\section*{Worked problem: London attraction between two C$_{60}$ molecules}

\subsection*{Problem}

Two C$_{60}$ molecules are held with their centres a distance $R=3$~nm apart on the $z$ axis. Represent each by one isotropic Drude oscillator: a charge $q$ of mass $m$, bound harmonically with angular frequency $\omega_0$ to a fixed charge $-q$ at the centre. A displacement $\mathbf r$ produces the dipole moment $q\mathbf r$. Balancing the spring force against the force of a static field gives the polarisability $\alpha=q^2/(m\omega_0^2)$. We use SI units and the polarisability volume $\alpha'=\alpha/(4\pi\varepsilon_0)$.

Take the assumed model parameters
\begin{equation}
\alpha'=0.08\ \mathrm{nm}^3,\qquad \hbar\omega_0=12\ \mathrm{eV}.
\end{equation}
All numerical results below belong to this model and are not measured properties of C$_{60}$. The premises are that the oscillators interact as point dipoles through the instantaneous Coulomb field, that they exchange no particles, and that the pair is in its ground state.

\begin{enumerate}
\item[(a)] Write the Hamiltonian in terms of boson operators.
\item[(b)] Diagonalise it by a Bogoliubov transformation. Find the normal-mode frequencies and the separation at which the model becomes unstable.
\item[(c)] Find the interaction energy, its leading term at large $R$ and the corresponding force. Bound the error of keeping the leading term.
\item[(d)] Find the mean number of quanta of the uncoupled oscillators in the coupled ground state, and the energy that they cost.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The quadratic Hamiltonian}

Label the molecules by $j=1,2$ and the Cartesian components by $u=x,y,z$. The Hamiltonian is $H=H_0+V$, with
\begin{equation}
H_0=\sum_{j,u}\left(\frac{p_{ju}^2}{2m}+\frac12 m\omega_0^2r_{ju}^2\right),
\qquad
V=\frac{q^2}{4\pi\varepsilon_0R^3}\left(\mathbf r_1\cdot\mathbf r_2-3r_{1z}r_{2z}\right).
\end{equation}
Since $q^2/(4\pi\varepsilon_0)=m\omega_0^2\alpha'$, the dipole coupling becomes
\begin{equation}
V=m\omega_0^2\sum_u\lambda_u r_{1u}r_{2u},\qquad
\lambda_x=\lambda_y=a,\quad \lambda_z=-2a,
\end{equation}
where the dimensionless coupling constant is
\begin{equation}
a=\frac{\alpha'}{R^3}=\frac{ 0.08\ \mathrm{nm}^3}{(3\ \mathrm{nm})^3}=0.00296.
\end{equation}
Introduce boson operators with $[b_{ju},b_{j'u'}^\dagger]=\delta_{jj'}\delta_{uu'}$ and $[b_{ju},b_{j'u'}]=0$ through
\begin{equation}
r_{ju}=\sqrt{\frac{\hbar}{2m\omega_0}}\,(b_{ju}+b_{ju}^\dagger),\qquad
p_{ju}=-i\sqrt{\frac{\hbar m\omega_0}{2}}\,(b_{ju}-b_{ju}^\dagger).
\end{equation}
Substitution gives
\begin{equation}\label{eq:Hb}
H=\hbar\omega_0\sum_u\left[b_{1u}^\dagger b_{1u}+b_{2u}^\dagger b_{2u}+1
+\frac{\lambda_u}{2}(b_{1u}+b_{1u}^\dagger)(b_{2u}+b_{2u}^\dagger)\right].
\end{equation}
The charge and the mass have dropped out, so $\hbar\omega_0$ and $a$ fix the spectrum. The terms $b_{1u}^\dagger b_{2u}$ and $b_{2u}^\dagger b_{1u}$ move a quantum from one molecule to the other. The terms $b_{1u}^\dagger b_{2u}^\dagger$ and $b_{1u}b_{2u}$ create and destroy pairs, so the vacuum of the $b$ operators is not an eigenstate of $H$.

\subsubsection*{(b) Bogoliubov transformation and stability}

First form the in-phase ($s=+1$) and out-of-phase ($s=-1$) combinations
\begin{equation}
c_{us}=\frac{b_{1u}+s\,b_{2u}}{\sqrt2}.
\end{equation}
This unitary mixing preserves the commutators and the total number of quanta. It turns the product in Eq.~\eqref{eq:Hb} into a difference of squares,
\begin{equation}
(b_{1u}+b_{1u}^\dagger)(b_{2u}+b_{2u}^\dagger)=\frac12\sum_{s=\pm1}s\,(c_{us}+c_{us}^\dagger)^2 .
\end{equation}
Hence $H$ is a sum of six commuting single-mode Hamiltonians. With the mode labels suppressed and $g=s\lambda_u$, each has the form
\begin{equation}\label{eq:h}
\begin{split}
h&=\hbar\omega_0\left[c^\dagger c+\frac12+\frac g4(c+c^\dagger)^2\right]\\
&=\frac{\hbar\omega_0}{4}\left[(1+g)(c+c^\dagger)^2-(c-c^\dagger)^2\right],
\end{split}
\end{equation}
where the second line uses $(c+c^\dagger)^2-(c-c^\dagger)^2=4c^\dagger c+2$.

Now define a new operator $\beta$ for each mode by
\begin{equation}\label{eq:bog}
c=\beta\cosh\theta-\beta^\dagger\sinh\theta ,
\end{equation}
with real $\theta$. The identity $\cosh^2\theta-\sinh^2\theta=1$ ensures $[\beta,\beta^\dagger]=1$. Because $c\pm c^\dagger=e^{\mp\theta}(\beta\pm\beta^\dagger)$, Eq.~\eqref{eq:h} becomes
\begin{equation}
h=\frac{\hbar\omega_0}{4}\left[(1+g)e^{-2\theta}(\beta+\beta^\dagger)^2-e^{2\theta}(\beta-\beta^\dagger)^2\right].
\end{equation}
The coefficient of $\beta^2+\beta^{\dagger2}$ is proportional to $(1+g)e^{-2\theta}-e^{2\theta}$. For $g>-1$ it vanishes at
\begin{equation}\label{eq:theta}
\theta=\frac14\ln(1+g),
\end{equation}
which leaves
\begin{equation}\label{eq:diag}
h=\hbar\omega\left(\beta^\dagger\beta+\frac12\right),\qquad \omega=\omega_0\sqrt{1+g}.
\end{equation}
The six modes and their shifts at $R=3$~nm are as follows.

\begin{center}
\begin{tabular}{llccr}
\hline
Direction & Phase & Modes & $\omega/\omega_0$ & $\hbar(\omega-\omega_0)$ in meV\\
\hline
$z$ & in phase & 1 & $\sqrt{1-2a}$ & $-35.608$\\
$x,y$ & out of phase & 2 & $\sqrt{1-a}$ & $-17.791$\\
$x,y$ & in phase & 2 & $\sqrt{1+a}$ & $17.765$\\
$z$ & out of phase & 1 & $\sqrt{1+2a}$ & $35.503$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:h}, a mode has the spring constant $m\omega_0^2(1+g)$. The softest is the in-phase mode along $z$, in which the dipoles lie head to tail. At $a=1/2$ its restoring force vanishes, and for $a>1/2$ its energy has no lower bound. A ground state therefore requires $R>R_c$, where
\begin{equation}
R_c^3=2\alpha',\qquad R_c=(2\times 0.08\ \mathrm{nm}^3)^{1/3}=0.543\ \mathrm{nm}.
\end{equation}
The given separation is $5.53$ times this critical distance of the point-dipole model, so all six modes are stable.

\subsubsection*{(c) The dispersion energy}

The ground state is the vacuum of all six $\beta$ operators, with energy $\sum\hbar\omega/2$ by Eq.~\eqref{eq:diag}. Subtracting its value $3\hbar\omega_0$ at infinite separation gives the interaction energy
\begin{equation}\label{eq:dE}
\Delta E=\frac{\hbar\omega_0}{2}\left[\sqrt{1+2a}+\sqrt{1-2a}+2\sqrt{1+a}+2\sqrt{1-a}-6\right].
\end{equation}
The modes come in pairs $\pm g$, so odd powers cancel. For $|g|<1$ the binomial series gives
\begin{equation}
\sqrt{1+g}+\sqrt{1-g}=2-\sum_{n=1}^\infty\kappa_n g^{2n},\qquad
\kappa_n=-2\binom{1/2}{2n},
\end{equation}
with $\kappa_1=1/4$ and $\kappa_2=5/64$. One pair has $|g|=2a$ and two have $|g|=a$, so for $a<1/2$
\begin{equation}\label{eq:series}
\Delta E=-\frac{\hbar\omega_0}{2}\sum_{n=1}^\infty\kappa_n(4^n+2)a^{2n}
=-\hbar\omega_0\left(\frac34a^2+\frac{45}{64}a^4+\dots\right).
\end{equation}
The leading term is the London dispersion energy,
\begin{equation}\label{eq:london}
\boxed{E_{\mathrm L}=-\frac34\,\hbar\omega_0\,\frac{\alpha'^2}{R^6}=-\frac{C_6}{R^6}}
\end{equation}
With the model parameters,
\begin{align}
C_6&=\frac34\,(12\ \mathrm{eV})(0.08\ \mathrm{nm}^3)^2=0.0576\ \mathrm{eV\,nm^6},\\
E_{\mathrm L}&=-\frac{ 0.0576\ \mathrm{eV\,nm^6}}{(3\ \mathrm{nm})^6}=-0.0790\ \mathrm{meV}.
\end{align}
Counting a force as positive when it pushes the molecules apart, we obtain the attraction
\begin{equation}
F_{\mathrm L}=-\frac{dE_{\mathrm L}}{dR}=-\frac{6C_6}{R^7}
=-0.158\ \mathrm{meV/nm}=-2.53 \times 10^{-14}\ \mathrm{N}.
\end{equation}

To bound the omitted terms, write $\Delta E=E_{\mathrm L}(1+\delta)$. The coefficients obey
\begin{equation}
\frac{\kappa_{n+1}}{\kappa_n}=\frac{16n^2-1}{8(n+1)(2n+1)},
\end{equation}
which lies between 0 and 1 for $n\ge1$. Also $4^{n+1}+2<4(4^n+2)$. All terms of Eq.~\eqref{eq:series} are therefore negative, and each is smaller in magnitude than $4a^2$ times the preceding one. Keeping the $a^4$ term gives a lower bound on $\delta$, and summing a geometric series from that term onwards gives an upper bound:
\begin{equation}
\frac{15}{16}a^2<\delta<\frac{15}{16}\,\frac{a^2}{1-4a^2}.
\end{equation}
At $R=3$~nm both bounds give $\delta=8.23 \times 10^{-6}$ to three figures. This is the fraction by which the binding energy from Eq.~\eqref{eq:dE} exceeds that from Eq.~\eqref{eq:london}.

How close can the molecules come before the London term fails in this model? The plot shows the exact $\delta$ and its two bounds against $R$ for $\alpha'=0.08\ \mathrm{nm}^3$: at large separation all three merge and fall as $R^{-6}$, and $\delta$ stays below one per cent for $R$ above about 0.92 nm. Towards $R_c=0.543$ nm the bounds separate and the upper one diverges, while $\delta$ rises to 0.93, so the London term gives only about half of the binding energy there.

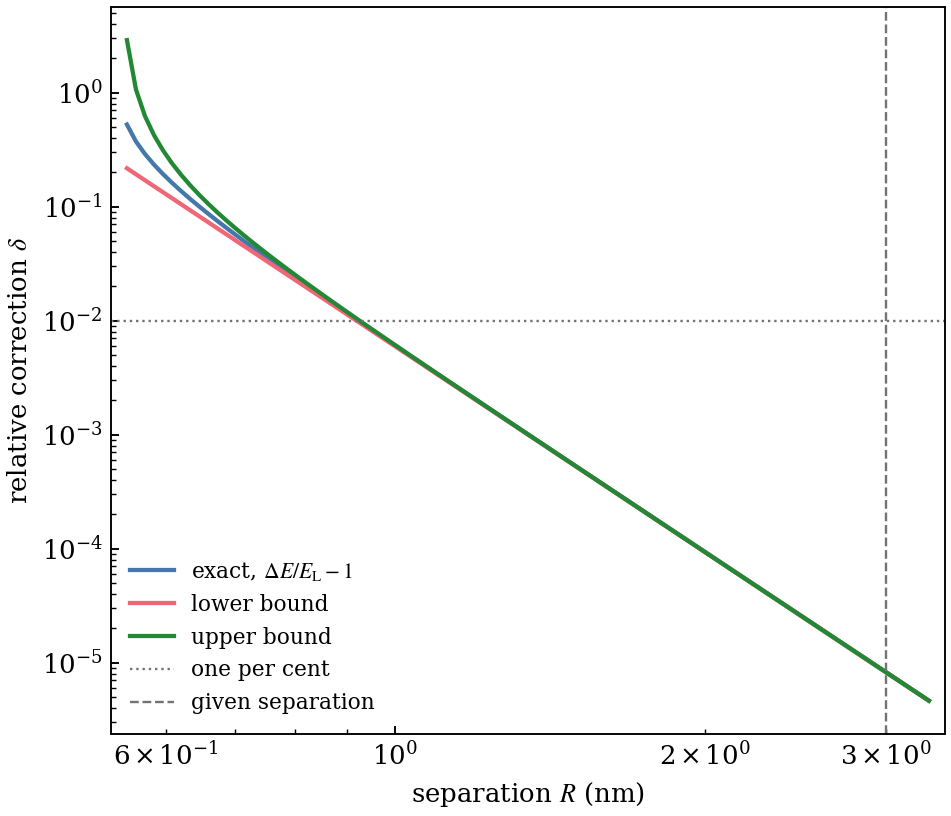

\subsubsection*{(d) Quanta in the ground state}

In the $\beta$ vacuum, Eq.~\eqref{eq:bog} gives $\langle c^\dagger c\rangle=\sinh^2\theta$. The $b$ and $c$ operators count the same total number of quanta, so Eq.~\eqref{eq:theta} yields
\begin{equation}
N=\sum_{j,u}\langle b_{ju}^\dagger b_{ju}\rangle
=\frac14\sum_{\text{modes}}\left(\sqrt{1+g}+\frac{1}{\sqrt{1+g}}-2\right)=6.58 \times 10^{-6}.
\end{equation}
For small $g$ each mode contributes $g^2/16$, odd powers again cancel in pairs, and the six values of $g^2$ add up to $12a^2$. Thus $N=\tfrac34a^2+O(a^4)$. These quanta raise $\langle H_0\rangle$ above $3\hbar\omega_0$ by $\hbar\omega_0N$, and the rest of $\Delta E$ is the mean dipole coupling:
\begin{align}
\hbar\omega_0N&=0.0790\ \mathrm{meV},\\
\langle V\rangle&=\Delta E-\hbar\omega_0N=-0.158\ \mathrm{meV}.
\end{align}
To order $a^2$, the quanta cost $C_6/R^6$ and the dipole coupling contributes $-2C_6/R^6$. Their sum is the London energy $-C_6/R^6$.